# TM contrast collapse in evanescent interference exposure

Dear Marta,

The polarisation of your two prism beams decides how dark the dark lines in the resist can be. In TM polarisation the electric field has two components whose fringes are displaced against each other, and each fills in the other's minima. Here is the matter as a problem with its solution.

## Problem

Two mutually coherent plane waves of equal amplitude and vacuum wavelength $\lambda$ = 193 nm travel in a sapphire prism. They meet its flat base from opposite sides, in one plane of incidence, each at 70° to the normal. Below the base lies the resist.

The model treats both media as lossless, isotropic and non-magnetic, with an assumed index $n_p$ = 1.92 for the prism and an assumed index $n_r$ = 1.70 for the resist. The resist fills the whole half-space $z>0$, so no wave returns from below. All numerical results are those of this model.

The contrast of the time-averaged electric energy density $u$ at fixed depth is

$$V=\frac{u_{\max}-u_{\min}}{u_{\max}+u_{\min}} .$$

1. Find $V$ for TM waves (magnetic field normal to the plane of incidence) and for TE waves (electric field normal to it).
2. Find the fringe period and the depth over which $u$ falls by a factor $e$.
3. The TM contrast must be at least 0.70. Find the largest permitted angle of incidence and the period there.

## Solution

**The waves in the resist.** Let $x$ run along the base in the plane of incidence, and let fields vary as $e^{-i\omega t}$. With $k_0=2\pi/\lambda$, the wavenumber in the resist is $k=n_rk_0$. Continuity along the base gives the in-plane wavenumber $q=n_pk_0\sin\theta$. Numerically,

- $k$ = 0.0553 nm⁻¹
- $q$ = 0.0587 nm⁻¹

Since $q>k$, both waves are evanescent. They decay as $e^{-\kappa z}$ with

$$\kappa=\sqrt{q^2-k^2},$$

which is 0.0197 nm⁻¹ here. The critical angle, where $q=k$, is 62.3°.

**TM field.** Mirror symmetry gives the two transmitted waves equal amplitudes $H_0$. A relative phase between them shifts the pattern sideways, so I choose the origin of $x$ to remove it:

$$H_y=H_0e^{-\kappa z}\left(e^{iqx}+e^{-iqx}\right)=2H_0e^{-\kappa z}\cos qx .$$

With $\varepsilon=\varepsilon_0n_r^2$, the Maxwell equation $\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E$ gives

$$E_x=\frac{i\kappa}{\omega\varepsilon}\,2H_0e^{-\kappa z}\cos qx,\qquad
E_z=-\frac{iq}{\omega\varepsilon}\,2H_0e^{-\kappa z}\sin qx .$$

The component along the base follows a cosine and the component along the normal follows a sine. Where one vanishes, the other is at its largest magnitude.

**TM energy density.** For complex peak amplitudes, $u=\varepsilon|\mathbf E|^2/4$. Hence

$$u=\frac{|H_0|^2}{\omega^2\varepsilon}\,e^{-2\kappa z}\left(\kappa^2\cos^2qx+q^2\sin^2qx\right).$$

The double-angle formulas and $\kappa^2=q^2-k^2$ turn this into

$$u=\frac{|H_0|^2}{2\omega^2\varepsilon}\,e^{-2\kappa z}\left[(2q^2-k^2)-k^2\cos2qx\right].$$

The bracket lies between $2\kappa^2$ and $2q^2$, so

$$\boxed{V_{\rm TM}=\frac{q^2-\kappa^2}{q^2+\kappa^2}=\frac{k^2}{2q^2-k^2}}\qquad(q>k).$$

The depth factor cancels: the contrast is the same at every depth.

**Why it collapses.** A single wave travelling towards $\pm x$ has an electric vector proportional to $(i\kappa,\mp q)$ in the $(x,z)$ plane. The scalar product of the two vectors, with the first conjugated, is $\kappa^2-q^2=-k^2$. The squared length of each is $\kappa^2+q^2=2q^2-k^2$. The magnitude of their ratio is $V_{\rm TM}$. As $q$ grows at fixed $k$, the overlap stays put while the squared length grows, and $V_{\rm TM}$ tends to zero as $k^2/(2q^2)$. In that limit $\kappa/q\to1$, and the two waves become circularly polarised in opposite senses, hence orthogonal.

**TE field.** Here $\mathbf E$ has one component, with equal amplitudes $E_0$ for the two waves. After the same choice of origin,

$$E_y=2E_0e^{-\kappa z}\cos qx,\qquad u=\varepsilon|E_0|^2e^{-2\kappa z}\cos^2qx .$$

The minima are zero, so $V_{\rm TE}=1$ for every $q>k$.

**Part 1.** The two squares that enter the TM contrast are

- $q^2$ = 0.00345 nm⁻²
- $\kappa^2$ = 3.87 × 10⁻⁴ nm⁻²

The units cancel in the ratio, and $V_{\rm TM}$ = 0.798, against $V_{\rm TE}=1$. The TM dark lines receive the fraction $\kappa^2/q^2$ = 0.112 of the energy density in the bright lines at the same depth. The TE dark lines receive none.

**Part 2.** Both polarisations contain $\cos2qx$, so they share the period

$$p=\frac{\pi}{q}=\frac{\lambda}{2n_p\sin\theta},$$

which is 53.5 nm. Both energy densities carry $e^{-2\kappa z}$, so the depth for a factor $e$ is $1/(2\kappa)$ = 25.4 nm.

**Part 3.** For $q>k$ the denominator $2q^2-k^2$ grows with $q$, so the TM contrast falls as the angle rises. Setting it equal to the required value $V_0$ gives

$$\frac{q^2}{k^2}=\frac{1+V_0}{2V_0},\qquad
\sin\theta_{\max}=\frac{n_r}{n_p}\sqrt{\frac{1+V_0}{2V_0}} .$$

With $V_0$ = 0.70 the sine is 0.976, which is below 1, so the limit lies within reach of the prism: $\theta_{\max}$ = 77.3°. The period at this angle is

$$p_{\min}=\frac{\lambda}{2n_r}\sqrt{\frac{2V_0}{1+V_0}},$$

or 51.5 nm. The prism index has dropped out. Once the prism can reach the required $q$, the resist index and the demanded contrast set the finest TM period at a given wavelength.

The TM contrast falls most steeply just beyond the critical angle and levels off towards grazing incidence. The figure shows it with the TE contrast against the angle of incidence, for fixed indices $n_p$ = 1.92 and $n_r$ = 1.70. At $\theta_{\max}$ = 77.3° the TM curve crosses the required value of 0.70, while the TE curve is still at 1.

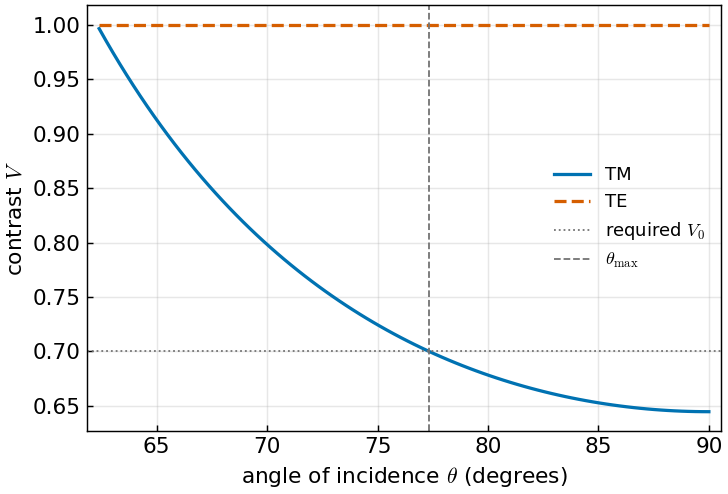

At that same angle, turning both beams to TE keeps the period of 51.5 nm and raises the contrast from 0.70 to 1. For your exposure, then, set both beams to TE.